# Stress alignment of statically distorted centres

A statically distorted Jahn-Teller centre sits in one of several wells that are equivalent in the unstressed crystal. Each well is labelled by a unit vector $\mathbf n$ along its distortion axis. On a site of symmetry $T_d$, which has 24 operations, a tetragonal well keeps the 8 operations of $D_{2d}$ and a trigonal well keeps the 6 operations of $C_{3v}$. There are therefore $24/8=3$ tetragonal wells, with axes along the cube edges, and $24/6=4$ trigonal wells, with axes along the body diagonals.

Uniaxial stress along a suitable direction makes the wells unequal. The aim is to find the energy splitting and the populations, by two routes.

## Conventions and starting point

- Stress $\sigma_{jk}$ and strain $\varepsilon_{jk}$ are symmetric tensors, positive in tension. Repeated Cartesian indices are summed.
- Uniaxial stress $P$ along the unit vector $\mathbf p$ is $\sigma_{jk}=P\,p_jp_k$. Compression means $P<0$.
- The cubic compliances $s_{11},s_{12},s_{44}$ are defined in the cube axes by
$$\varepsilon_{xx}=s_{11}\sigma_{xx}+s_{12}(\sigma_{yy}+\sigma_{zz}),\qquad \varepsilon_{xy}=\tfrac12 s_{44}\,\sigma_{xy},$$
and by the same relations with the axes permuted. The factor $\tfrac12$ appears because $s_{44}$ refers to the engineering shear $2\varepsilon_{xy}$.

To first order in strain, the energy of a well changes by $A_{jk}\varepsilon_{jk}$, with a symmetric tensor $A$ that shares the symmetry of the well.

**Predict.** How many independent constants does $A$ have for a tetragonal or trigonal well?

Two. The threefold axis, or the fourfold rotation-reflection axis, makes the two directions perpendicular to $\mathbf n$ equivalent, so $A$ has one value along $\mathbf n$ and another across it:
$$A_{jk}=a\,\delta_{jk}+B\left(n_jn_k-\tfrac13\delta_{jk}\right).$$
The part $a\,\varepsilon_{jj}$ is the same for all wells and cancels from their differences. What remains is the orientation energy
$$E_{\mathbf n}=B\left(n_jn_k-\tfrac13\delta_{jk}\right)\varepsilon_{jk}.\tag{1}$$
The constant $B$ has the dimension of energy and belongs to the centre. A tetragonal and a trigonal centre each have their own $B$.

**Result to be derived.** Let $\Delta$ be the energy of the well whose axis is parallel to the stress, minus the energy of any one of the other wells. Then
$$\Delta_{\rm tet}=B(s_{11}-s_{12})P\quad(P\parallel[001]),\qquad \Delta_{\rm trig}=\tfrac49\,B\,s_{44}P\quad(P\parallel[111]),\tag{2}$$
and in thermal equilibrium the populations per orientation obey
$$\frac{N_\parallel}{N_{\rm other}}=e^{-\Delta/k_BT}.\tag{3}$$

## Route 1: find the strain, then weigh the wells

Here the strain is an imposed field. It is computed from the stress, inserted in (1), and each centre is treated as a small system in contact with a heat bath.

### Tetragonal centre, stress along [001]

The one nonzero stress component is $\sigma_{zz}=P$.

**Predict.** Which strain components are nonzero, and do they all have the same compliance?

The crystal strains along the stress and also across it:
$$\varepsilon_{zz}=s_{11}P,\qquad \varepsilon_{xx}=\varepsilon_{yy}=s_{12}P,\qquad \varepsilon_{jj}=(s_{11}+2s_{12})P.$$
All shears vanish. For the well with $\mathbf n\parallel[001]$,
$$E_{[001]}=B\left(\varepsilon_{zz}-\tfrac13\varepsilon_{jj}\right)=\tfrac23B(s_{11}-s_{12})P.$$
For the well with $\mathbf n\parallel[100]$,
$$E_{[100]}=B\left(\varepsilon_{xx}-\tfrac13\varepsilon_{jj}\right)=-\tfrac13B(s_{11}-s_{12})P,$$
and $E_{[010]}$ has the same value because $\varepsilon_{yy}=\varepsilon_{xx}$. The three energies sum to zero, and their splitting is
$$\Delta_{\rm tet}=E_{[001]}-E_{[100]}=B(s_{11}-s_{12})P.$$

### Trigonal centre, stress along [111]

With $\mathbf p=(1,1,1)/\sqrt3$, each of the nine components of $\sigma_{jk}$ equals $P/3$. Hence
$$\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}=\tfrac13(s_{11}+2s_{12})P,\qquad \varepsilon_{xy}=\varepsilon_{yz}=\varepsilon_{zx}=\tfrac16s_{44}P.$$

**Predict.** Do the diagonal strains contribute to the splitting?

They do not. They are equal, so they form a multiple of $\delta_{jk}$, and the traceless tensor in (1) gives zero when contracted with it. The shears remain, each counted twice in the double sum:
$$E_{\mathbf n}=2B\cdot\tfrac16s_{44}P\,(n_xn_y+n_yn_z+n_zn_x).$$
For $\mathbf n=(1,1,1)/\sqrt3$ the bracket is $1$. For $\mathbf n=(-1,1,1)/\sqrt3$ it is $(-1+1-1)/3=-\tfrac13$, and the other two diagonals give the same value by permutation of the axes. Therefore
$$E_{[111]}=\tfrac13Bs_{44}P,\qquad E_{[\bar111]}=-\tfrac19Bs_{44}P,$$
$$\Delta_{\rm trig}=\left(\tfrac13+\tfrac19\right)Bs_{44}P=\tfrac49Bs_{44}P.$$

### Populations

Let every well have the same internal partition function $z$ for its remaining vibrational and spin states. A centre in equilibrium at temperature $T$ then occupies well $\mathbf n$ with probability
$$w_{\mathbf n}=\frac{z\,e^{-E_{\mathbf n}/k_BT}}{\sum_{\mathbf m}z\,e^{-E_{\mathbf m}/k_BT}}.$$
The factor $z$ and the denominator cancel in the ratio of two probabilities, which gives (3).

**Predict.** For the tetragonal centre, is (3) the ratio of parallel centres to all remaining centres?

No. Two wells share the other energy, so the parallel fraction is
$$w_\parallel=\frac{e^{-\Delta/k_BT}}{g+e^{-\Delta/k_BT}},\tag{4}$$
with $g=2$ for the tetragonal centre and $g=3$ for the trigonal one.

## Route 2: let the crystal relax under the load

Now the strain is a variable, not an input. The crystal and its centres settle together at fixed stress, and both the strain and the populations follow from minimising one Gibbs function.

### The function

Consider a crystal of volume $\Omega$ with $N$ centres, $N_{\mathbf n}$ of them in well $\mathbf n$. Write $Q^{\mathbf n}_{jk}=n_jn_k-\tfrac13\delta_{jk}$. A colon denotes contraction over a pair of indices, $C$ is the isothermal stiffness tensor and $S=C^{-1}$ is the compliance tensor.

The $N$ centres on distinct sites can be distributed over the wells in $N!/\prod_{\mathbf n}N_{\mathbf n}!$ ways. With Stirling's formula for large numbers, the corresponding entropy is $-k_B\sum_{\mathbf n}N_{\mathbf n}\ln(N_{\mathbf n}/N)$. Apart from terms common to all distributions,
$$G=\frac{\Omega}{2}\,\varepsilon:C:\varepsilon+B\sum_{\mathbf n}N_{\mathbf n}\,Q^{\mathbf n}:\varepsilon-\Omega\,\sigma:\varepsilon+k_BT\sum_{\mathbf n}N_{\mathbf n}\ln\frac{N_{\mathbf n}}{N}.$$
The third term is the potential energy of the load.

### Eliminating the strain

**Predict.** The centres enter linearly in $\varepsilon$, just as the load does. What do they do to the stress that the lattice feels?

They shift it. Collecting the linear terms gives an effective stress
$$\tau=\sigma-\frac{B}{\Omega}\sum_{\mathbf n}N_{\mathbf n}Q^{\mathbf n}.$$
The strain-dependent part of $G$ is $\Omega\left(\tfrac12\varepsilon:C:\varepsilon-\tau:\varepsilon\right)$. For a stable lattice $C$ is positive definite, so the minimum lies at $\varepsilon=S:\tau$ and has the value $-\tfrac12\Omega\,\tau:S:\tau$. Since $S$ is symmetric, expansion gives
$$-\frac{\Omega}{2}\sigma:S:\sigma+B\sum_{\mathbf n}N_{\mathbf n}\,\sigma:S:Q^{\mathbf n}-\frac{B^2}{2\Omega}\sum_{\mathbf n,\mathbf m}N_{\mathbf n}N_{\mathbf m}\,Q^{\mathbf n}:S:Q^{\mathbf m}.\tag{5}$$
The first term does not depend on the populations. The second assigns to each centre the energy
$$g_{\mathbf n}=B\,\sigma:S:Q^{\mathbf n}.$$
The third is an interaction between centres through the common strain. Per centre it is proportional to $N/\Omega$, so it vanishes in the dilute limit $N/\Omega\to0$.

The orientation-independent coupling $a\,\varepsilon_{jj}$ would add a multiple of $\delta_{jk}$ to $\tau$. Cubic $S$ turns $\delta_{jk}$ into another multiple of $\delta_{jk}$, whose contraction with the traceless $Q^{\mathbf n}$ is zero. This coupling therefore does not affect the splitting.

### Compliance acting on the centre

Route 1 applied $S$ to the stress. Here it acts on the tensor of the centre.

**Predict.** What does cubic compliance do to a diagonal tensor whose trace is zero?

For diagonal $Q$ with $Q_{yy}+Q_{zz}=-Q_{xx}$,
$$(S:Q)_{xx}=s_{11}Q_{xx}+s_{12}(Q_{yy}+Q_{zz})=(s_{11}-s_{12})Q_{xx},$$
and likewise for the other components. The tensor is simply multiplied by $s_{11}-s_{12}$. A tensor with off-diagonal elements alone is multiplied by $\tfrac12s_{44}$.

These are precisely the two cases needed. For a tetragonal centre $Q^{\mathbf n}$ is diagonal and traceless. For a trigonal centre each $n_j^2=\tfrac13$, so the diagonal of $Q^{\mathbf n}$ vanishes. With $\sigma_{jk}=Pp_jp_k$ and $p_jQ^{\mathbf n}_{jk}p_k=(\mathbf n\cdot\mathbf p)^2-\tfrac13$,
$$g^{\rm tet}_{\mathbf n}=B(s_{11}-s_{12})P\left[(\mathbf n\cdot\mathbf p)^2-\tfrac13\right],\tag{6}$$
$$g^{\rm trig}_{\mathbf n}=\tfrac12Bs_{44}P\left[(\mathbf n\cdot\mathbf p)^2-\tfrac13\right].\tag{7}$$
Both formulas hold for any direction of stress.

For $\mathbf p\parallel[001]$, the tetragonal values of $(\mathbf n\cdot\mathbf p)^2$ are $1,0,0$. Their difference in (6) gives $\Delta_{\rm tet}=B(s_{11}-s_{12})P$. For $\mathbf p\parallel[111]$, the trigonal values are $1,\tfrac19,\tfrac19,\tfrac19$, and (7) gives
$$\Delta_{\rm trig}=\tfrac12Bs_{44}P\left(1-\tfrac19\right)=\tfrac49Bs_{44}P.$$

### Minimising over the populations

In the dilute limit the part of $G$ that depends on the populations is
$$\sum_{\mathbf n}N_{\mathbf n}g_{\mathbf n}+k_BT\sum_{\mathbf n}N_{\mathbf n}\ln\frac{N_{\mathbf n}}{N}.$$
A multiplier $\mu$ enforces $\sum_{\mathbf n}N_{\mathbf n}=N$. Stationarity requires
$$g_{\mathbf n}+k_BT\left(\ln\frac{N_{\mathbf n}}{N}+1\right)=\mu$$
for every well. Subtracting the condition for well $\mathbf m$ removes $\mu$:
$$\frac{N_{\mathbf n}}{N_{\mathbf m}}=e^{-(g_{\mathbf n}-g_{\mathbf m})/k_BT}.$$
The first sum is linear and the second is strictly convex, so this stationary point is the minimum. Equation (3) follows without the use of single-centre Boltzmann probabilities.

### Use the directional formulas

**Predict.** What happens to a tetragonal centre under stress along [111]? And under stress along [110]?

For [111], $(\mathbf n\cdot\mathbf p)^2=\tfrac13$ for all three cube axes. Every energy in (6) is zero, and no alignment results. For [110], the values are $\tfrac12,\tfrac12,0$. The wells along [100] and [010] stay degenerate and lie above the [001] well by $\tfrac12B(s_{11}-s_{12})P$, where a negative value means below.

For a trigonal centre under [110] stress, two diagonals have $(\mathbf n\cdot\mathbf p)^2=\tfrac23$ and two have $0$. By (7) the splitting is $\tfrac13Bs_{44}P$.

## What each route assumes

Both routes assume static wells, with tunnelling between them left out of the energies, and an orientation energy linear in strain. They also assume linear elasticity, homogeneous stress, equal internal partition functions and thermal equilibrium among the wells. The last premise requires that centres can reorient during the time allowed.

| Point | Route 1 | Route 2 |
|---|---|---|
| Strain | imposed, equal to that of the crystal without centres | found by minimising $G$ at fixed stress |
| Interaction of centres | absent from the start | derived, then removed by $N/\Omega\to0$ |
| Elastic input | the stress-strain relation | a symmetric, positive definite elastic energy |
| Populations | canonical probabilities of one centre | entropy of many centres, with Stirling's formula |

## Worked case: the tetragonal vacancy V⁺ in silicon

Model V⁺ as a tetragonal centre with an assumed coupling $B=$ 10 eV. For comparison, place in the same lattice a model trigonal centre with an assumed coupling of 10 eV. Apply a compressive stress of magnitude 0.2 GPa at 80 K, along [001] for the first centre and along [111] for the second.

The compiled stiffnesses of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They are taken here as the isothermal values at the chosen temperature.

**Predict.** How can $s_{11}-s_{12}$ be found without inverting the full stiffness matrix?

Subtract two diagonal stress components: $\sigma_{xx}-\sigma_{yy}=(C_{11}-C_{12})(\varepsilon_{xx}-\varepsilon_{yy})$. The compliance relation gives $\varepsilon_{xx}-\varepsilon_{yy}=(s_{11}-s_{12})(\sigma_{xx}-\sigma_{yy})$. Hence
$$s_{11}-s_{12}=\frac1{C_{11}-C_{12}},\qquad s_{44}=\frac1{C_{44}}.$$

With $k_BT=$ 6.89 meV, equations (2) to (4) give:

| Model centre | $\Delta$ (meV) | $N_\parallel/N_{\rm other}$ | parallel fraction |
|---|---|---|---|
| tetragonal, stress along [001] | −19.7 | 17.3 | 0.897 |
| trigonal, stress along [111] | −11.2 | 5.06 | 0.628 |

Compression has $P<0$, and both assumed couplings are positive. The parallel well is therefore lowered and gains population. Reversing the sign of either $B$ or $P$ would deplete it.

### Check the dilute limit

For tetragonal wells, $Q^{\mathbf n}:S:Q^{\mathbf m}=(s_{11}-s_{12})(\delta_{\mathbf n\mathbf m}-\tfrac13)$. Differentiating the last term of (5) changes the splitting by
$$\delta\Delta=-\frac{B^2(s_{11}-s_{12})}{\Omega}(N_\parallel-N_{\rm other}),$$
where $N_{\rm other}$ counts one of the other wells. Its magnitude cannot exceed $B^2(s_{11}-s_{12})N/\Omega$. For a given density of 10¹⁶ cm⁻³, this bound is 0.00158 meV, less than a thousandth of $|\Delta_{\rm tet}|$.

### Choose the stress for a required alignment

**Predict.** To place a fraction $f$ of the tetragonal centres in the parallel well, which population ratio is needed?

The other two wells share $1-f$, so the ratio is $2f/(1-f)$. Setting it equal to $e^{-\Delta/k_BT}$ gives
$$P=-\frac{k_BT\,(C_{11}-C_{12})}{B}\ln\frac{2f}{1-f}.$$
For $f=$ 0.95 at the same temperature, the model requires $P=$ −0.255 GPa along [001].

The parallel fraction rises with compression for both model centres, from $1/3$ for the tetragonal and $1/4$ for the trigonal one, and levels off towards 1. The curves show (4) against $-P$ at 80 K, with assumed couplings of 10 eV for the tetragonal and 10 eV for the trigonal centre. The tetragonal curve reaches the required fraction 0.95 at $-P=$ 0.255 GPa, while the trigonal centre needs a larger compression for the same fraction.

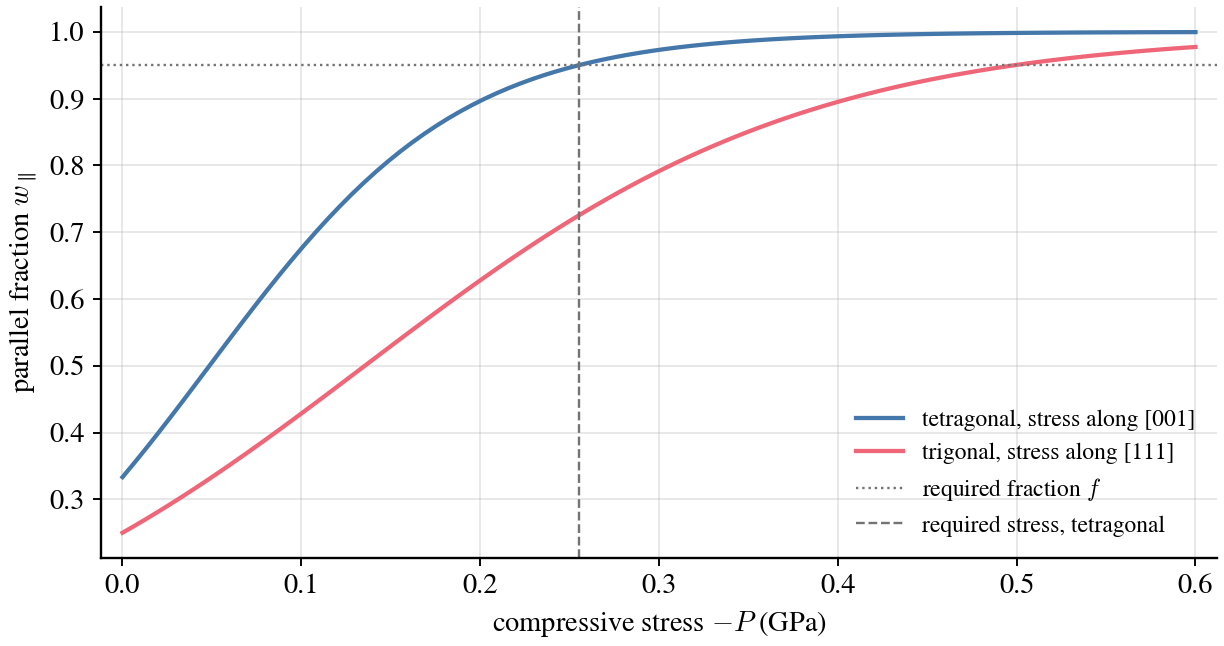

